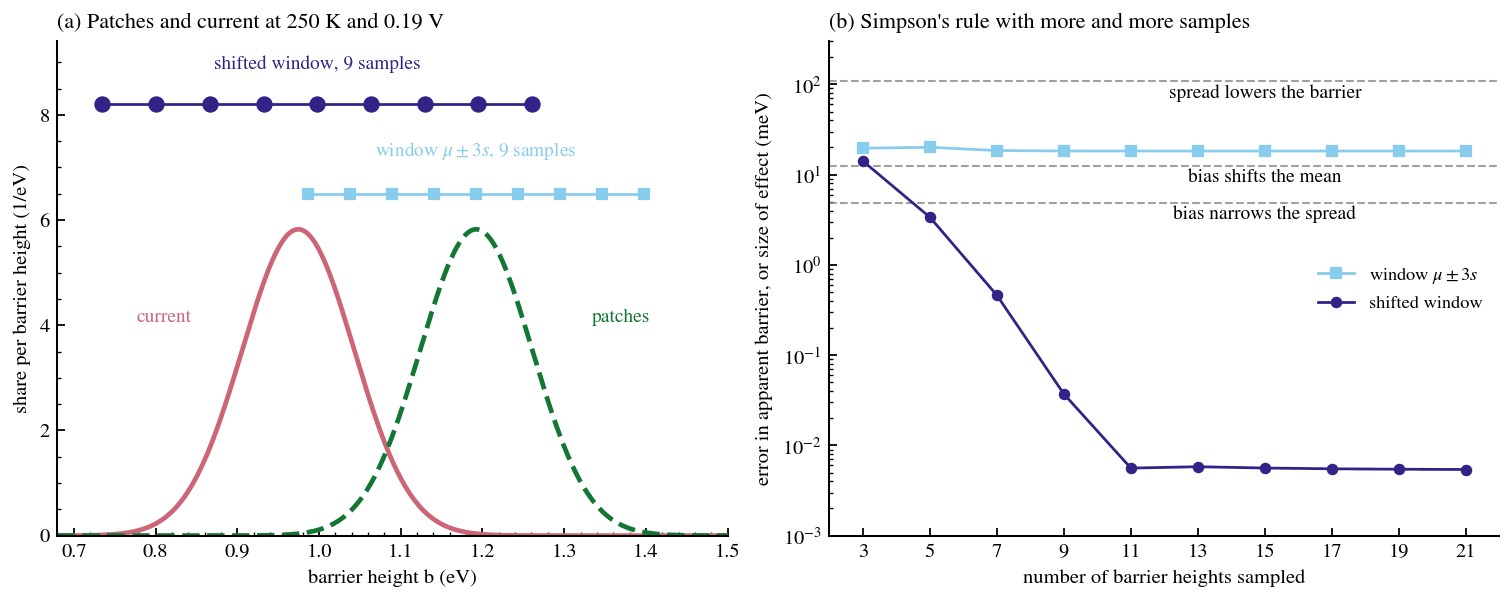

An integral over barrier heights must be sampled where its integrand is large. The figure models thermionic emission from a metal into a semiconductor resembling 4H silicon carbide, through independent patches whose barriers follow a Gaussian with mean $\mu$ and standard deviation $s$. Each patch is weighted by $e^{-b/V_t}$, where $b$ is its barrier in eV and $V_t = k_BT/q = 21.5$ mV, so the current peaks at $\mu - s^2/V_t$.

In panel (a), compare the left end of the light blue window with the current peak. Slightly more than half the current is cut off, which raises the apparent barrier by a little more than $k_BT\ln 2 \approx 15$ meV. In panel (b), the light blue plateau confirms this, and its place among the dashed lines sets the scale. The window still captures most of the lowering due to the spread, but its error exceeds both effects of bias, however many samples are added.

With the shifted window, find the first point about a decade below the lowest dashed line: that many samples resolve all three effects at this temperature and bias. Further gains are numerical only. The current comes from some $3.2\,s$ below the mean, a sparse tail that a Gaussian of independent patches describes poorly.

Run time: the run behind this took under 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
